# How two evanescent waves carry a current

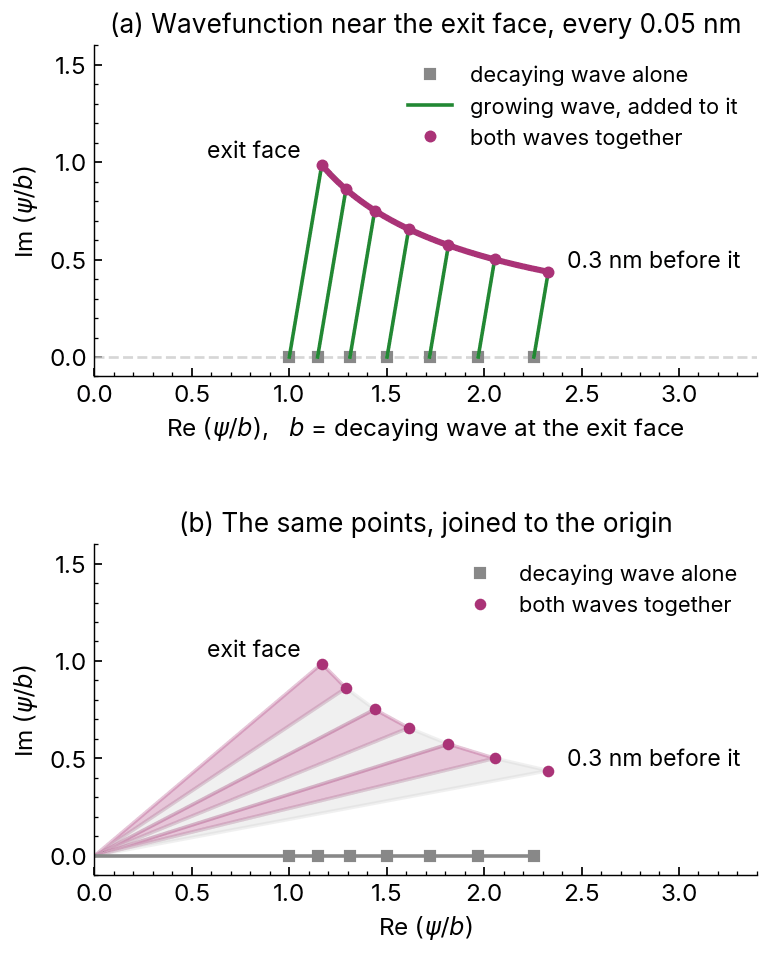

An electron is tunnelling from silicon into a metal gate, through an insulating barrier 2 nm thick. What you see is its wavefunction $\psi$ over the last 0.3 nm, solved exactly for a one-dimensional model with a flat barrier. Position is not on an axis here. Each marker is one position, and the axes are the real and imaginary parts of $\psi$, divided by a constant $b$ so that the decaying wave is 1 at the exit face.

Start with the grey squares in the upper panel. This is the decaying wave alone. As we walk towards the gate, the squares move left, towards zero, and never leave the dashed line. The size changes but the phase does not.

Now add the green sticks, the growing wave. Compare their directions: they are parallel. Both waves keep their phase throughout the barrier, so the angle between them is fixed, and the metal at the exit sets it. The lengths do change. Towards the gate, the sticks grow by the same factor by which the grey distances from zero shrink.

At the tips of the sticks sit the magenta dots, the full wavefunction. Imagine a line from the origin to each dot. As we walk towards the gate, that line turns anticlockwise. Neither wave turns, but their sum does, because the mixture changes.

The lower panel draws those lines, and here the current appears. The particle flux is

$$J=\frac{\hbar}{m}\,\mathrm{Im}\!\left(\psi^*\frac{d\psi}{dx}\right),$$

with $m$ the electron's mass in the barrier and $x$ the position, counted towards the gate. For a small step, $\mathrm{Im}(\psi^*\,d\psi)$ is twice the area of the thin triangle between the origin and two neighbouring values of $\psi$. So current is area swept per nanometre. Anticlockwise means flow towards the gate.

Let's measure one. The top triangle has its outer corners near $(1.17,\,0.99)$ and $(1.29,\,0.86)$. Twice its area is

$$1.29\times0.99-1.17\times0.86\approx0.27.$$

Now take the lowest triangle, the long thin one, and do the same with its two outer corners. I'll wait.

Your two results should agree within the accuracy of reading the axes, and any of the other four triangles would do as well. They have to: in a steady state no charge piles up anywhere, so the same current passes every position. Where $\psi$ is large, a small turn is enough. Near the exit it is smaller and has to turn faster.

If you know planetary orbits, you have met this law. Inside the barrier,

$$\frac{d^2\psi}{dx^2}=\kappa^2\psi,$$

where $\kappa=2.71\ \text{nm}^{-1}$ is the decay constant. Read $x$ as time, and this is a particle pushed straight away from the origin. You can see the push in the way the magenta path bends. Any force along the line to the origin, inward or outward, conserves angular momentum, and equal areas are swept in equal times. The electron current plays the part of the angular momentum.

Look once more at the grey line along the bottom. It runs straight out from the origin and encloses nothing: one evanescent wave, no current. And if the green sticks lay flat along that line, both waves would be present and the area would still be zero. That is what happens when a thick insulator, in which the electron can only decay, replaces the metal. The current needs the sideways part of the green stick.

How much of it? In the upper panel, multiply the grey distance from zero by the height of the dot above the dashed line. At the exit that is $1.0\times0.99$. At the far right it is about $2.25\times0.44$, again 0.99. The current is proportional to this product, which belongs to neither wave separately.

So let's follow it out of the picture, back to the silicon side, 2 nm before the exit. There the grey distance has grown to $e^{2.71\times2}\approx226$, and the green stick has shrunk to $1/226$. The growing wave is now about one part in 50,000 of the decaying one. On any drawing the magenta dot would sit on the dashed line. Yet that invisible height, multiplied by that enormous distance, still gives 0.99, and it carries the whole current.